# Drude magnetoconductivity and sample geometry: Corbino ring, long Hall bar and short bar

A magnetic field turns the current away from the electric field. The sample boundary then decides which of the two is free to turn. This appendix derives the local conductivity tensor of a two-dimensional conductor and solves the resulting boundary problems for a ring, a long bar and a short wide bar.

## Premises and conventions

SI units are used. The conductor lies in the $xy$ plane and the field is $\mathbf B=B\hat{\mathbf z}$ with $B\ge 0$. The premises are:

1. There is one carrier type with uniform sheet density $n$ and charge $q=se$, where $e>0$ and $s=\pm1$. For holes, occupation and energy below are those of holes.
2. The dispersion $\varepsilon(k)$ is isotropic and rises with $k$. The degeneracy is $g$, and the carriers are degenerate, so that $-\partial f_0/\partial\varepsilon=\delta(\varepsilon-\varepsilon_F)$.
3. Carriers obey the classical Boltzmann equation with a relaxation time $\tau$ that does not depend on $B$. Landau quantisation is left out.
4. The response is linear, steady and local. The driving field is $\mathbf E=-\nabla\phi$, with $\phi$ the electrochemical potential divided by $q$.
5. Current electrodes are equipotentials without contact resistance. No current crosses a free edge.

The Fermi velocity is $v_F=\hbar^{-1}\,d\varepsilon/dk$ at $k_F$, and the cyclotron mass is $m_c=\hbar k_F/v_F$. This definition covers a linear dispersion as well as a parabolic one. Further,

$$\mu=\frac{e\tau}{m_c},\qquad \beta=\mu B,\qquad \sigma_0=ne\mu .$$

## From the Boltzmann equation to the tensor

In a uniform steady state,

$$\frac{q}{\hbar}(\mathbf E+\mathbf v\times\mathbf B)\cdot\nabla_k f=-\frac{f-f_0}{\tau}. \tag{1}$$

Try a Fermi disc shifted by a small vector $\boldsymbol\kappa$:

$$f=f_0-\hbar\,\mathbf v\cdot\boldsymbol\kappa\,\frac{\partial f_0}{\partial\varepsilon}. \tag{2}$$

The magnetic force does not act on $f_0$, because $\nabla_k f_0$ is parallel to $\mathbf v$. On the shifted part it differentiates along the Fermi circle, where $\partial f_0/\partial\varepsilon$ is constant and $\mathbf v=\hbar\mathbf k/m_c$. Hence

$$(\mathbf v\times\mathbf B)\cdot\nabla_k(\mathbf v\cdot\boldsymbol\kappa)=\frac{\hbar}{m_c}(\mathbf v\times\mathbf B)\cdot\boldsymbol\kappa=-\frac{\hbar}{m_c}\,\mathbf v\cdot(\boldsymbol\kappa\times\mathbf B).$$

Insert this into (1), keep terms linear in $\mathbf E$, and divide by $\partial f_0/\partial\varepsilon$:

$$\mathbf v\cdot\left[q\mathbf E+\frac{q\hbar}{m_c}\boldsymbol\kappa\times\mathbf B-\frac{\hbar\boldsymbol\kappa}{\tau}\right]=0 .$$

This must hold for every direction of $\mathbf v$, so the bracket vanishes. With $\mathbf u=\hbar\boldsymbol\kappa/m_c$ it reads

$$q(\mathbf E+\mathbf u\times\mathbf B)=\frac{m_c\mathbf u}{\tau}. \tag{3}$$

The vector $\mathbf u$ is the drift velocity. To show this, sum the velocity over the shifted disc. The angular integral of $\cos^2\theta$ is $\pi$, and $d\varepsilon=\hbar v\,dk$, so

$$\mathbf J=\frac{qg}{4\pi^2}\int \mathbf v\,(\hbar\mathbf v\cdot\boldsymbol\kappa)\,\delta(\varepsilon-\varepsilon_F)\,d^2k
=\frac{qg\,k_Fv_F}{4\pi}\boldsymbol\kappa .$$

The disc contains $n=gk_F^2/(4\pi)$ carriers per area. Therefore $\mathbf J=qn(v_F/k_F)\boldsymbol\kappa=nq\mathbf u$.

Multiply (3) by $nq\tau/m_c$. Since $q^2=e^2$ and $q\tau/m_c=s\mu$,

$$J_x=\sigma_0E_x+s\beta J_y,\qquad J_y=\sigma_0E_y-s\beta J_x .$$

Solving for $\mathbf E$ gives the resistivity tensor, defined by $\mathbf E=\rho\mathbf J$:

$$\rho=\frac1{\sigma_0}\begin{pmatrix}1&-s\beta\\ s\beta&1\end{pmatrix}. \tag{4}$$

Its determinant is $(1+\beta^2)/\sigma_0^2$. Inversion gives

$$\sigma=\frac{\sigma_0}{1+\beta^2}\begin{pmatrix}1&s\beta\\-s\beta&1\end{pmatrix}, \tag{5}$$

that is,

$$\boxed{\sigma_{xx}=\frac{\sigma_0}{1+\mu^2B^2},\qquad |\sigma_{xy}|=\mu B\,\sigma_{xx}.}$$

The diagonal resistivity $1/\sigma_0$ does not depend on $B$, although the diagonal conductivity falls with $B$. In addition, $|\rho_{xy}|=\beta/\sigma_0=B/(ne)$.

## The boundary problem

Charge conservation requires $\nabla\cdot\mathbf J=0$. The antisymmetric part of a uniform $\sigma$ drops out of this divergence, so $\nabla^2\phi=0$. The field enters through the free edges, where the normal component of $\sigma\nabla\phi$ vanishes.

The solution for given electrode potentials is unique. If $w$ is the difference of two solutions, then $w=0$ on the electrodes and its normal current vanishes on the free edges. Integration by parts gives

$$0=\int\nabla w\cdot\sigma\nabla w\,dA=\sigma_{xx}\int|\nabla w|^2dA .$$

Hence $w=0$. A field that meets all conditions is therefore the solution.

## Corbino ring

Let concentric electrodes sit at $r_1<r_2$. The potential depends on $r$ alone, and $E_\theta=0$. Tensor (5) combines the identity with a quarter-turn. Both commute with rotations, so (5) has the same form in the basis $(\hat{\mathbf r},\hat{\boldsymbol\theta})$:

$$J_r=\sigma_{xx}E_r,\qquad J_\theta=-s\beta J_r .$$

The same radial current $I=2\pi rJ_r$ crosses every circle. The voltage is

$$V=\int_{r_1}^{r_2}E_r\,dr=\int_{r_1}^{r_2}\frac{I\,dr}{2\pi r\,\sigma_{xx}},$$

and hence

$$\boxed{R=\frac{\ln(r_2/r_1)}{2\pi\sigma_{xx}}=R_0(1+\mu^2B^2),\qquad R_0=\frac{\ln(r_2/r_1)}{2\pi\sigma_0}.} \tag{6}$$

The dissipated power confirms this. By (4), $\mathbf J\cdot\mathbf E=|\mathbf J|^2/\sigma_0$, and $|\mathbf J|^2=(1+\beta^2)J_r^2$. Therefore

$$\int_{r_1}^{r_2}\frac{1+\beta^2}{\sigma_0}\left(\frac{I}{2\pi r}\right)^2 2\pi r\,dr=I^2R_0(1+\beta^2).$$

The added resistance is the Joule heat of the circulating current. The size of that current is

$$|I_\theta|=\int_{r_1}^{r_2}|J_\theta|\,dr=\frac{\beta I}{2\pi}\ln\frac{r_2}{r_1}. \tag{7}$$

Equation (6) also gives $\mu=\sqrt{R/R_0-1}\,/B$ for $B>0$.

## Long Hall bar

Let a bar have free edges at $y=\pm W/2$ and electrodes at $x=0$ and $x=L$. Introduce a stream function by $J_x=\partial_y\psi$ and $J_y=-\partial_x\psi$. From (4),

$$\partial_xE_y-\partial_yE_x=\frac{-\nabla^2\psi+s\beta\nabla\cdot\mathbf J}{\sigma_0}=-\frac{\nabla^2\psi}{\sigma_0}=0 .$$

Each free edge is a line of constant $\psi$, and the two constants differ by the total current $I$. The uniform flow $J_x=I/W$ has this property. Any deviation from it is a harmonic function that vanishes on both edges:

$$\delta\psi=\sum_{k=1}^{\infty}\sin\frac{k\pi(y+W/2)}{W}\left[a_ke^{-k\pi x/W}+b_ke^{-k\pi(L-x)/W}\right].$$

The deviation decays away from each electrode, the slowest term over the length $W/\pi$. In the middle of a bar with $L\gg W$ the current is thus uniform and $J_y=0$. Equation (4) then gives

$$\boxed{\frac{E_x}{J_x}=\rho_{xx}=\frac1{\sigma_0},\qquad \left|\frac{E_y}{J_x}\right|=|\rho_{xy}|=\frac{B}{ne}.} \tag{8}$$

These ratios are read from voltage probes on the edges of that middle part, provided the probes draw no current and do not disturb the flow.

## Short wide bar at weak field

Now consider the resistance $R=V/I$ between the two end electrodes, with $\phi=V$ at $x=0$ and $\phi=0$ at $x=L$. At zero field $\phi_0=V(1-x/L)$ and $R_0=L/(W\sigma_0)$.

**Expansion in the field.** Write $\phi=\phi_0+w$, where $w$ vanishes on the electrodes. For every test function $v$ that vanishes there,

$$\int\nabla v\cdot\nabla w\,dA+\beta\int\nabla v\cdot A\nabla w\,dA=-\beta\int\nabla v\cdot A\nabla\phi_0\,dA,\qquad A=s\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

Since $|A\nabla w|=|\nabla w|$, the second term is $\beta$ times an operator of norm at most 1 in the inner product $\int\nabla v\cdot\nabla w\,dA$. The geometric series for $w$ therefore converges for $\beta<1$, and $\phi=\phi_0+\beta\phi_1+\dots$ is justified. The mirror operation $y\to-y$ turns a solution for $\beta$ into one for $-\beta$ with the same $I$. Hence $R$ is even in $\beta$.

**First-order potential.** The edge condition $J_y=0$ means $E_y=s\beta E_x$. To first order, $\partial_y\phi_1=-sV/L$ at $y=\pm W/2$. On $0<x<L$ the constant 1 has the sine series $\sum_{k\ \mathrm{odd}}\frac{4}{k\pi}\sin\frac{k\pi x}{L}$. The harmonic function that meets all conditions is

$$\phi_1=-sV\sum_{k\ \mathrm{odd}}\frac{4}{k^2\pi^2}\,\frac{\sinh(k\pi y/L)}{\cosh(k\pi W/2L)}\,\sin\frac{k\pi x}{L}. \tag{9}$$

**Current.** The current is the same through every cross-section, so it equals its average over $x$. With $J_x=\sigma_{xx}(E_x+s\beta E_y)$ and $\int_0^LE_x\,dx=V$,

$$I=\sigma_{xx}\left\{\frac{VW}{L}-\frac{s\beta}{L}\int_0^L\left[\phi(x,\tfrac W2)-\phi(x,-\tfrac W2)\right]dx\right\}. \tag{10}$$

The potential $\phi_0$ does not contribute to the bracket, so the second-order current needs $\phi_1$ alone. For odd $k$, $\int_0^L\sin(k\pi x/L)\,dx=2L/(k\pi)$. Setting $\lambda=L/W$,

$$I=\sigma_{xx}\frac{VW}{L}\left[1+\beta^2C(\lambda)+O(\beta^4)\right],\qquad
C(\lambda)=\frac{16\lambda}{\pi^3}\sum_{k\ \mathrm{odd}}\frac{\tanh(k\pi/2\lambda)}{k^3}. \tag{11}$$

The factor $\sigma_{xx}=\sigma_0/(1+\beta^2)$ then yields

$$\frac{R-R_0}{R_0}=\beta^2\left[1-C(\lambda)\right]+O(\beta^4). \tag{12}$$

**Short-bar limit.** Use $0<1-\tanh z<2e^{-2z}$ and $\sum_{k\ \mathrm{odd}}k^{-3}=\tfrac78\zeta(3)$. Replacing each hyperbolic tangent by 1 changes $C$ by a relative amount below $2e^{-\pi W/L}$. For $L\ll W$,

$$\boxed{\frac{\Delta R}{R_0}=(\mu B)^2\left[1-\frac{14\zeta(3)}{\pi^3}\frac LW\right],\qquad \mu B\to0.} \tag{13}$$

The numerical coefficient $14\zeta(3)/\pi^3$ is 0.543. As $L/W\to0$ the bracket tends to 1, the value for the Corbino ring.

## Check by duality

Let $\Theta\mathbf a=\hat{\mathbf z}\times\mathbf a$ and $\rho_s=\sqrt{\det\rho}=\sqrt{1+\beta^2}/\sigma_0$. From a solution $(\mathbf E,\mathbf J)$ in the bar, form

$$\mathbf E^*=\rho_s\Theta\mathbf J,\qquad \mathbf J^*=\Theta\mathbf E/\rho_s .$$

The quarter-turn exchanges curl and divergence up to sign, so $\mathbf E^*$ is curl-free and $\mathbf J^*$ is divergence-free. It also exchanges free edges and electrodes. Because $\Theta$ commutes with $\rho$,

$$\mathbf E^*=\rho_s^2\rho^{-1}\mathbf J^*=\rho^{T}\mathbf J^* ,$$

which is the material law at reversed field. The new fields describe a bar of length $W$ and width $L$. Its voltage is $\rho_sI$ and its current is $V/\rho_s$ in magnitude. As $R$ is even in the field,

$$R_\lambda R_{1/\lambda}=\rho_s^2=\frac{1+\beta^2}{\sigma_0^2}. \tag{14}$$

Expanding (14) with (12) to order $\beta^2$ gives $C(\lambda)+C(1/\lambda)=1$. For a square, $C(1)=\tfrac12$, and the sum in (11) reproduces this value. For $L\gg W$, the relation gives $1-C(\lambda)=C(W/L)$, which tends to zero with $W/L$. The weak-field magnetoresistance of the long bar thus disappears, in agreement with (8).

The plot below shows the weak-field coefficient $\Delta R/(R_0\beta^2)$ of the bar against $L/W$, from the full series (11) and from the short-bar limit (13), for $\beta\to0$. The coefficient starts near the ring value 1 and falls steadily as the bar gets longer. The two curves coincide for short bars and have separated visibly at the square, where the full series gives 1/2 and the short-bar limit 0.457.

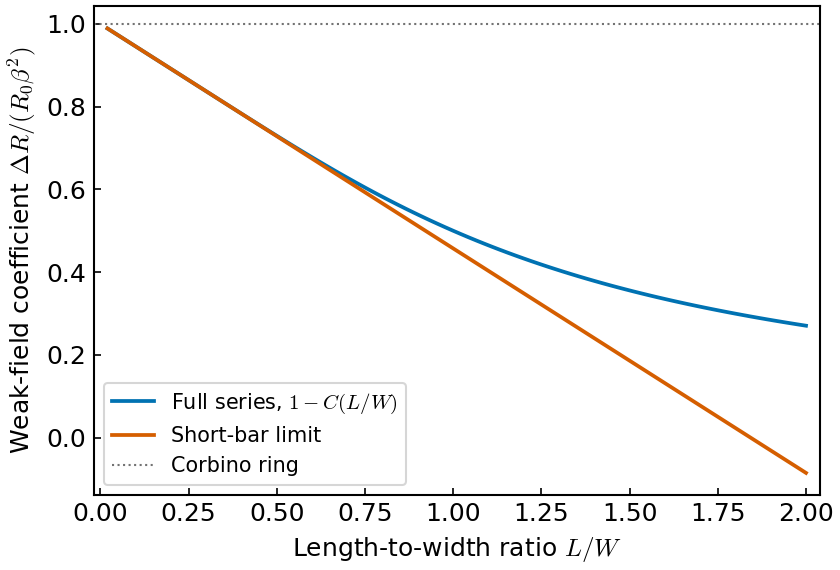

## Numerical illustration: a graphene-on-hBN Corbino ring

Consider a model ring of graphene on hBN with $r_1=$ 5000 nm and $r_2=$ 15000 nm in a field of 0.2 T. The hBN is taken as an insulating support that carries no current. The assumed parameters are a carrier density $n=$ 10¹² cm$^{-2}$, a mobility $\mu=$ 20000 cm$^2$/(V s) and a degeneracy $g=$ 4. The results belong to this model.

First, $\beta=\mu B=$ 0.400. Since $\omega_c\tau=(eB/m_c)\tau=\beta$, a carrier turns through less than one radian in a relaxation time. The Fermi wave number $k_F=\sqrt{4\pi n/g}$ gives a mean free path $v_F\tau=\hbar k_F\mu/e=$ 233 nm. This is less than a tenth of both $r_1$ and $r_2-r_1$, in keeping with the local response assumed above.

Equations (5) to (8) then give:

| Quantity | Value |
|---|---|
| $\sigma_0=ne\mu$ | 0.00320 S |
| $\sigma_{xx}$ | 0.00276 S |
| $\lvert\sigma_{xy}\rvert$ | 0.00110 S |
| Ring resistance at zero field, $R_0$ | 54.6 Ω |
| Ring resistance in the field, $R$ | 63.3 Ω |
| Relative increase, $R/R_0-1$ | 16 % |
| Circulating current, $\lvert I_\theta\rvert/I$ | 0.0699 |
| Long bar of the same sheet, $\rho_{xx}$ | 312 Ω |
| Long bar of the same sheet, $\lvert\rho_{xy}\rvert$ | 125 Ω |

The ring resistance rises by the fraction $\beta^2$, while $\rho_{xx}$ of the long bar keeps its zero-field value. For a short bar of the same sheet with $L/W=$ 0.2, equation (13) gives a weak-field coefficient $\Delta R/(R_0\beta^2)$ of 0.891, between the value 1 of the ring and the value 0 of the long bar.